One distance, many multipoles: the 1s2p integrals of Li⁺

The separation and its expansion

Let n and n′ be the unit vectors of r and r′, μ = n·n′, and C_lq = √(4π/(2l+1)) Y_lq, with orthonormal Y_lq. Rotations mix the 2l+1 functions Y_lq unitarily, so Σ_q C_lq*(n′) C_lq(n) is unchanged when both vectors turn together.

Predict: what remains if n′ is turned onto the z axis?

The q = 0 term remains, with value P_l(μ). Hence

P_l(μ) = Σ_q C_lq*(n′) C_lq(n).

Write r< and r> for the smaller and larger radius, and t = r</r> < 1. The generating function (1 − 2μt + t²)^(−1/2) = Σ_l t^l P_l(μ) then gives

1/|r − r′| = Σ_l (r<^l / r>^(l+1)) Σ_q C_lq*(n′) C_lq(n).

Small and large t

For small t,

r>/|r − r′| = 1 + μt + (3μ² − 1)t²/2 + O(t³).

Near t = 1 put δ = 1 − t. The radicand becomes 2(1 − μ)(1 − δ) + δ². At fixed μ < 1,

r>/|r − r′| = (1 + δ/2 + O(δ²)) / √(2(1 − μ)).

At μ = 1 the result is 1/δ instead. The two leading forms meet at δ = √(2(1 − μ)).

Predict: at μ = 1, how many multipoles does a small δ demand?

The series is geometric, so the terms beyond l = L carry the fraction t^(L+1) of the sum. With y = (L+1)δ held fixed, this fraction is e^(−y)(1 − yδ/2 + O(δ²)). The crossover y = 1 lies at L + 1 = 1/δ.

Dimensional analysis of the integrals

Take normalised model orbitals with radial parts R_1s ∝ e^(−αr) and R_2p ∝ r e^(−βr), and choose 2p with m = 0. Let v = e²/(4πε₀), an energy times a length. The direct integral J is the repulsion between the densities |1s|² and |2p|². The exchange integral K is the repulsion of the product 1s·2p with itself.

Predict: how can α and β enter?

Each integral is v times an inverse length, so with x = β/α

J = vα j(x), K = vα k(x).

Multiplying both exponents by λ multiplies both integrals by λ.

Which multipoles survive?

The 1s density is spherical, so J keeps l = 0. The product 1s·2p has the angular form C_10, so K keeps l = 1, and its two angular integrals contribute (1/√3)² = 1/3.

For J, measure r in units of 1/α. The 1s density then produces the potential 1/r − e^(−2r)(1 + 1/r). Averaging it over the 2p density (4/3)x⁵r⁴e^(−2xr) gives

j(x) = (x/2)[1 − x⁴(3 + x)/(1 + x)⁵].

For K, the radial product is f(r) = R_1s R_2p r² = c r³e^(−(1+x)r), with c² = 16x⁵/3. The double integral of f(r)f(r′) r</r>² is c² · 21/(4(1 + x)⁷). Multiplying by 1/3,

k(x) = (28/3) x⁵/(1 + x)⁷.

Small and large x

Small x means small β at fixed α, or large α at fixed β. Large x means the reverse.

Predict: which integral falls faster as the 2p orbital spreads out?

Small x:
J = (vβ/2)[1 − 3x⁴ + O(x⁵)]
K = (28/3)vα x⁵[1 − 7x + O(x²)]

Large x:
J = vα[1 − 5/x² + O(1/x³)]
K = (28/3)vα x⁻²[1 − 7/x + O(1/x²)]

Exchange falls faster: as x⁵, against x for J. The leading forms of J cross at x = 2, those of K at x = 1. At x = 1, K is 0.00781 of either leading form. Setting dk/dx = 0 gives 5(1 + x) = 7x, so at fixed α exchange peaks at x = 2.50.

Numbers for Li⁺

Give 1s the full nuclear charge Z = 3, so α = Z/a₀, where a₀ is the Bohr radius. Give 2p an assumed effective charge Z₂ = 2, so β = Z₂/(2a₀). Then x = 0.333, below both crossovers.

Predict: will the small-x forms serve J and K equally well?

Integral | closed form (eV) | leading small-x form (eV)
J | 13.5 | 13.6
K | 0.419 | 3.14

They do not. The ratio of closed to leading form is 0.990 for J and 0.133 for K. The first correction cannot rescue K: its factor 1 − 7x is −1.33, which would make K negative, whereas k(x) is positive for every x > 0.

Dividing each closed form by its leading small-x form gives the ratios plotted here against x, together with the factor 1 − 7x for K; the vertical line marks the Li⁺ model at x = 0.333. The ratio for J stays close to 1, while that for K falls steeply from the start. The factor 1 − 7x follows the K ratio only at the smallest x, then drops below it and turns negative before reaching the Li⁺ line.

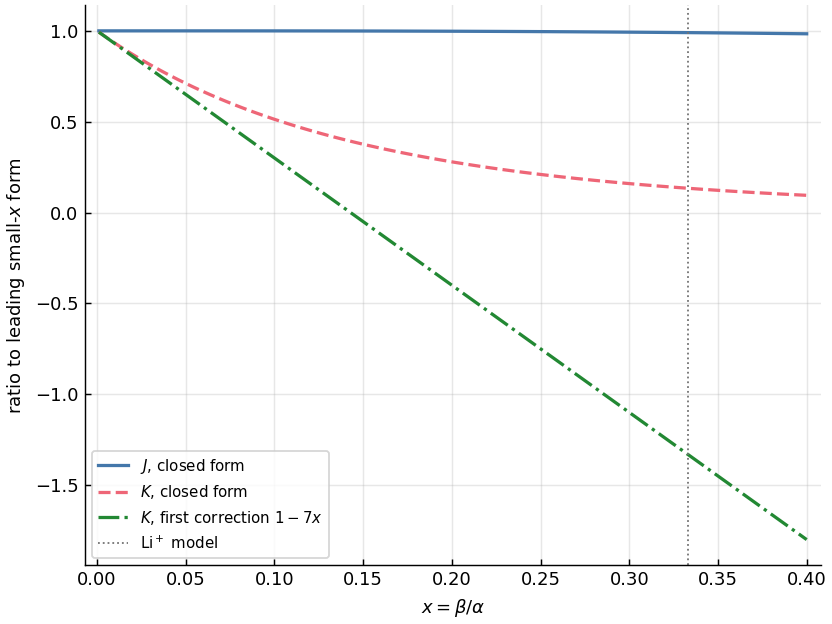

With the same orbitals in both spin states, the symmetric spatial combination (singlet) has repulsion J + K and the antisymmetric one (triplet) J − K. Their one-electron energies are equal, so the model places the singlet above the triplet by twice K, that is, by 0.837 eV.